# Hydrogen–deuterium ratio for thermal bond escape

In the model used here, a hydrogen atom bonded to silicon leaves its bond by stretching it over an energy barrier. Replacing hydrogen by deuterium changes the mass and leaves the potential as it was. The derivation below finds the ratio of the two escape rates. At each **Predict** prompt, write down your own answer before reading on.

## 1. Premises and conventions

The bond stretch is described by one coordinate $x$ with effective mass $m$, which is $m_H$ for hydrogen and $m_D>m_H$ for deuterium. The potential energy $U(x)$ has its minimum at $x=0$, and energies are measured from that minimum, so $U(0)=0$. The top of the barrier has energy $V$. Thus $V$ is the height from the bottom of the well, not from the lowest vibrational level.

The premises are:

1. **One potential.** Both isotopes move in the same $U(x)$ (Born–Oppenheimer approximation). They share $V$ and the force constant $\kappa=U''(0)$.
2. **Harmonic quantum well.** The bonded atom has the levels $E_n=h\nu\left(n+\tfrac12\right)$, $n=0,1,2,\dots$, with
$$\nu=\frac{1}{2\pi}\sqrt{\frac{\kappa}{m}} .$$
The partition function is the sum over this whole ladder.
3. **Thermal population.** The bonded atoms, and the atoms moving outward at the barrier top, are populated as in equilibrium at temperature $T$.
4. **Classical crossing.** At the barrier top, position and momentum are classical, and a phase-space cell $dx\,dp$ counts as $dx\,dp/h$ states. Each outward crossing is an escape, with no return, and there is no tunnelling.

Here $h$ is Planck's constant, $k_B$ is Boltzmann's constant and $\beta=1/(k_BT)$. The letter $k$ with an isotope label, or alone, is an escape rate per bond. The dimensionless quantum of vibration is
$$u=\frac{h\nu}{k_BT}.$$

## 2. Count the outward flux

Let $Q$ be the partition function of the bonded atom, with its energy zero at the bottom of the well. By premises 3 and 4, the probability of finding the atom in a cell $dx\,dp$ at the barrier top, with outward momentum $p>0$, is
$$\frac{1}{Q}\,\frac{dx\,dp}{h}\,\exp\left[-\beta\left(V+\frac{p^2}{2m}\right)\right].$$

An atom with momentum $p$ travels a distance $(p/m)\,dt$ in a short time $dt$. The atoms that cross the top during $dt$ are therefore those within that distance on the inner side. As $dt\to0$ this strip shrinks to the top, where the potential energy is $V$. Replacing $dx$ by $(p/m)\,dt$, integrating over $p>0$ and dividing by $dt$ gives
$$k=\frac{e^{-\beta V}}{hQ}\int_0^\infty \frac{p}{m}\,e^{-\beta p^2/(2m)}\,dp .$$

**Predict.** The integrand contains the mass twice. Does the integral depend on the mass?

Substitute the kinetic energy $\varepsilon=p^2/(2m)$, for which $d\varepsilon=(p/m)\,dp$. The factor $p/m$ is absorbed into the new variable:
$$\int_0^\infty \frac{p}{m}\,e^{-\beta p^2/(2m)}\,dp=\int_0^\infty e^{-\beta\varepsilon}\,d\varepsilon=\frac1\beta=k_BT .$$

The mass has dropped out. A heavier atom is slower at a given momentum, but its thermal momentum range is wider, and the two effects cancel. Hence
$$k=\frac{k_BT}{h}\,\frac{1}{Q}\,e^{-\beta V}. \tag{1}$$

**Predict.** Which factor in (1) can still distinguish hydrogen from deuterium?

The factor $k_BT/h$ contains no mass, and $V$ is shared by premise 1. The isotope dependence therefore sits in $Q$. A larger $Q$ lowers the relative weight of the barrier top.

## 3. Sum the vibrational ladder

By premise 2,
$$Q=\sum_{n=0}^{\infty}e^{-u(n+1/2)}=e^{-u/2}\sum_{n=0}^{\infty}\left(e^{-u}\right)^n .$$

Since $u>0$, the ratio $e^{-u}$ lies between 0 and 1 and the geometric series converges:
$$Q=\frac{e^{-u/2}}{1-e^{-u}} .$$

**Predict.** Multiply numerator and denominator by $e^{u/2}$. Which hyperbolic function appears?

The denominator becomes $e^{u/2}-e^{-u/2}=2\sinh(u/2)$, so
$$Q=\frac{1}{2\sinh(u/2)} . \tag{2}$$

Inserting (2) into (1) gives the escape rate
$$\boxed{\,k=\frac{k_BT}{h}\;2\sinh\left(\frac{h\nu}{2k_BT}\right)e^{-V/(k_BT)}\,} \tag{3}$$

## 4. Check the rate in two ways

**Classical check.** For a classical particle in the same harmonic well, the partition function is a product of two Gaussian integrals:
$$Q_{\rm cl}=\frac1h\int_{-\infty}^{\infty}e^{-\beta p^2/(2m)}dp\int_{-\infty}^{\infty}e^{-\beta\kappa x^2/2}dx
=\frac{1}{h}\sqrt{\frac{2\pi m}{\beta}}\sqrt{\frac{2\pi}{\beta\kappa}}
=\frac{2\pi}{h\beta}\sqrt{\frac m\kappa}=\frac{k_BT}{h\nu}.$$

With this $Q_{\rm cl}$ in place of $Q$, equation (1) becomes $k=\nu e^{-\beta V}$: an attempt frequency times a Boltzmann factor.

**Predict.** What must (3) do when $u\to0$?

Since $2\sinh(u/2)/u\to1$, the prefactor in (3) approaches $(k_BT/h)\,u=\nu$. The quantum expression joins the classical one.

**Zero-point check.** Factor $e^{u/2}$ out of $2\sinh(u/2)$:
$$k=\frac{k_BT}{h}\left(1-e^{-u}\right)\exp\left[-\frac{V-\tfrac12h\nu}{k_BT}\right]. \tag{4}$$

The exponent now contains the barrier measured from the lowest level, $V-\tfrac12h\nu$. This height differs between isotopes although $V$ does not. The zero-point energy is already contained in (3), so subtracting it from $V$ there would count it twice.

## 5. Form the isotope ratio

**Predict.** Write (3) once for hydrogen and once for deuterium, at the same temperature, and divide. What is left?

The factors $k_BT/h$, $2$ and $e^{-\beta V}$ cancel:
$$\boxed{\,\mathcal R\equiv\frac{k_H}{k_D}=\frac{\sinh\left(h\nu_H/2k_BT\right)}{\sinh\left(h\nu_D/2k_BT\right)}\,} \tag{5}$$

The barrier height is not needed. The ratio requires the two vibrational frequencies and the temperature.

Premises 1 and 2 also fix the direction of the effect. With a shared $\kappa$,
$$\frac{\nu_H}{\nu_D}=\sqrt{\frac{m_D}{m_H}}>1 . \tag{6}$$

Because $\sinh$ increases with its argument, $\mathcal R>1$: hydrogen escapes faster than deuterium.

For the next steps, abbreviate
$$a=\frac{h\nu_H}{2k_BT},\qquad b=\frac{h\nu_D}{2k_BT},\qquad a>b>0,\qquad \mathcal R=\frac{\sinh a}{\sinh b}.$$

## 6. Take the two temperature limits

**High temperature.** Both $a$ and $b$ tend to zero while $a/b=\nu_H/\nu_D$ stays fixed. The series $\sinh y=y\left(1+y^2/6+\dots\right)$ gives
$$\mathcal R=\frac{\nu_H}{\nu_D}\left[1+\frac{a^2-b^2}{6}+\dots\right]
=\frac{\nu_H}{\nu_D}\left[1+\frac{h^2(\nu_H^2-\nu_D^2)}{24\,(k_BT)^2}+\dots\right].$$

Therefore
$$\mathcal R\to\frac{\nu_H}{\nu_D}=\sqrt{\frac{m_D}{m_H}}\qquad(T\to\infty). \tag{7}$$

This is the ratio of the classical attempt frequencies. The first quantum correction is positive and falls as $1/T^2$.

**Predict.** At low temperature both arguments are large. Which exponential in each $\sinh$ should be factored out?

Factor out the growing one, using $\sinh y=\tfrac12e^{y}\left(1-e^{-2y}\right)$:
$$\mathcal R=e^{a-b}\,\frac{1-e^{-2a}}{1-e^{-2b}} . \tag{8}$$

As $T\to0$, the fraction tends to 1, so
$$\mathcal R\sim\exp\left[\frac{h(\nu_H-\nu_D)}{2k_BT}\right]\qquad(T\to0). \tag{9}$$

The sign $\sim$ means that the quotient of the two sides tends to 1. Both sides grow without bound. The exponent is the difference of the zero-point energies divided by $k_BT$, in agreement with the barriers in (4). This is the low-temperature limit of formula (5), with the classical crossing of premise 4 retained.

## 7. Locate the ratio between its limits

**Predict.** Does $\mathcal R$ change monotonically with temperature, or can it pass through an extremum?

Differentiate $\ln\mathcal R=\ln\sinh a-\ln\sinh b$ with respect to $\beta$. Since $a$ and $b$ are proportional to $\beta$, $da/d\beta=a/\beta$ and $db/d\beta=b/\beta$. Thus
$$\frac{d\ln\mathcal R}{d\beta}=\frac{a\coth a-b\coth b}{\beta}. \tag{10}$$

The sign depends on whether $y\coth y$ increases with $y$. Its derivative is
$$\frac{d}{dy}\left(y\coth y\right)=\coth y-\frac{y}{\sinh^2y}=\frac{\sinh 2y-2y}{2\sinh^2y}.$$

For $y>0$, $\sinh2y>2y$, so the derivative is positive. With $a>b$, the right side of (10) is positive. The ratio therefore rises as $\beta$ rises and falls as $T$ rises, with no extremum. Since it falls towards (7), it lies above $\nu_H/\nu_D$ at every finite temperature.

**Predict.** Does the exponential (9) lie above or below the full ratio?

In (8), $a>b$ makes $1-e^{-2a}$ larger than $1-e^{-2b}$, so the fraction exceeds 1. Its numerator is less than 1, which supplies an upper bound as well:
$$e^{a-b}<\mathcal R<\frac{e^{a-b}}{1-e^{-2b}}=e^{a-b}\left(1+\frac{1}{e^{u_D}-1}\right),\qquad u_D=2b. \tag{11}$$

The term $1/(e^{u_D}-1)$ is the mean number of vibrational quanta in the deuterium bond. It bounds the relative error made by replacing (5) with its low-temperature form.

## 8. Translate the ratio into temperature slopes and lifetimes

**Temperature slope.** Define the apparent activation energy as $E=-d\ln k/d\beta$. From (3), $\ln k=-\ln\beta+\ln\sinh(\beta h\nu/2)-\beta V+\text{constant}$, hence
$$E=V+k_BT-\frac{h\nu}{2}\coth\left(\frac{h\nu}{2k_BT}\right).$$

Subtracting the hydrogen value from the deuterium value gives
$$E_D-E_H=\frac{h\nu_H}{2}\coth a-\frac{h\nu_D}{2}\coth b>0, \tag{12}$$

which is (10) written in energies. The ratio measured at one temperature therefore cannot be carried unchanged to another temperature in a lifetime projection.

**Lifetime.** Now add these premises: $T$ is constant, bonds break independently and do not re-form, and the barriers have a distribution $g(V)$ that is the same for both isotopes. All bonds of one isotope have the same $\nu$. The surviving fraction of isotope $i$ is
$$S_i(t)=\int g(V)\,e^{-k_i(V)t}\,dV .$$

**Predict.** The spread in $V$ makes $S_i(t)$ differ from a single exponential. Does it also spoil the simple ratio of lifetimes?

Equation (5) contains no $V$, so $k_H(V)=\mathcal R\,k_D(V)$ holds for each barrier in the distribution. Thus
$$S_D(\mathcal R t)=\int g(V)\,e^{-k_D(V)\mathcal R t}\,dV=\int g(V)\,e^{-k_H(V)t}\,dV=S_H(t). \tag{13}$$

Both survival curves have the same shape on a logarithmic time axis, shifted by $\ln\mathcal R$. If $t_i$ is the time at which a chosen fraction of the bonds has broken, then
$$\frac{t_D}{t_H}=\mathcal R .$$

## 9. Numerical illustration: silicon–hydrogen stretch at 125 °C

Take a model bond at 125 °C, that is, $T=$ 398.15 K. Its assumed stretch wavenumbers are $\tilde\nu_H=$ 2100 cm⁻¹ for Si–H and $\tilde\nu_D=$ 1500 cm⁻¹ for Si–D. A wavenumber converts to a quantum of energy through $h\nu=hc\tilde\nu$, where $c$ is the speed of light. By (6), the assumed pair corresponds to an effective mass ratio $m_D/m_H=(\tilde\nu_H/\tilde\nu_D)^2=$ 1.96.

**Predict.** Compare $h\nu$ with $k_BT$ for each isotope. Which limit, (7) or (9), should lie closer to the full ratio?

The thermal energy is $k_BT=$ 34.3 meV. The vibrational quantities are:

| Quantity | Si–H | Si–D |
|---|---:|---:|
| $h\nu$ (meV) | 260 | 186 |
| $u=h\nu/(k_BT)$ | 7.59 | 5.42 |
| $\sinh(u/2)$ | 22.2 | 7.48 |

Both quanta exceed $k_BT$, which points to the low-temperature form. Dividing the entries of the last row gives the full ratio, to be compared with the two limiting expressions:

| Expression | $k_H/k_D$ |
|---|---:|
| Full ratio (5) | 2.97 |
| High-temperature limit (7) | 1.40 |
| Low-temperature form (9) | 2.96 |

The low-temperature form is the closer of the two. The full ratio exceeds it by 0.39 %, within the bound of 0.44 % set by (11). From (12), the apparent activation energies differ by $E_D-E_H=$ 36.5 meV.

The full ratio (5) is compared with its low-temperature form (9) and its high-temperature limit (7) as the temperature varies, with the wavenumbers held at 2100 cm⁻¹ for Si–H and 1500 cm⁻¹ for Si–D. At the marked temperature of the model bond, 398.15 K, the full ratio nearly coincides with the low-temperature form. On heating it separates from that form and falls towards the high-temperature limit, while the low-temperature form drops below this limit.

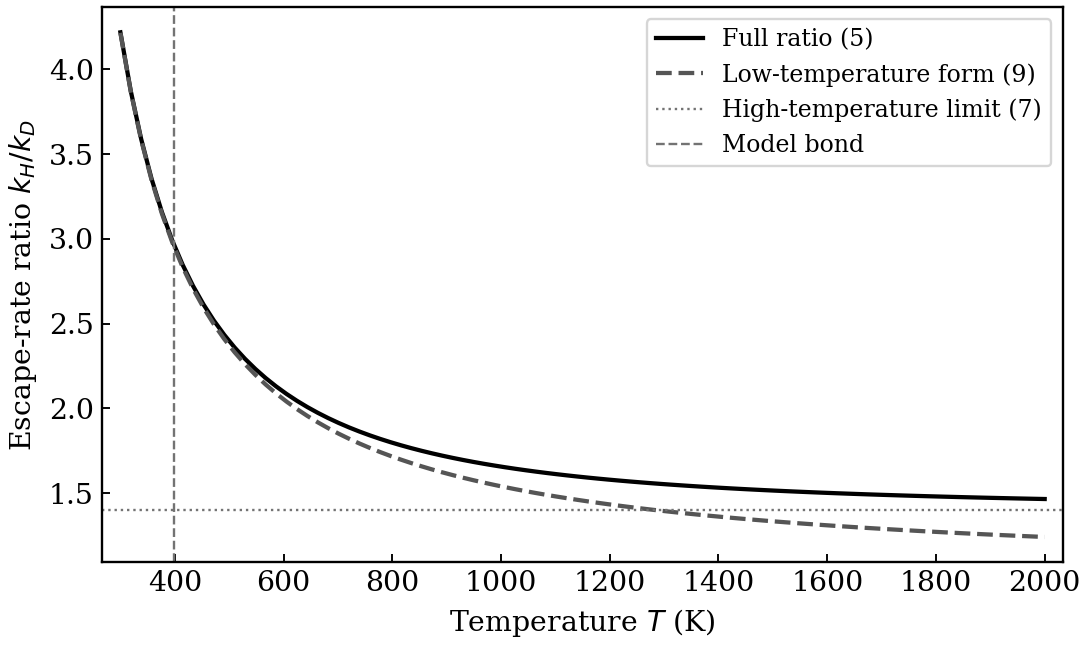

In this model, hydrogen therefore escapes 2.97 times as fast as deuterium at 125 °C. By (13), the time to break a given fraction of the bonds is longer for deuterium by the same factor.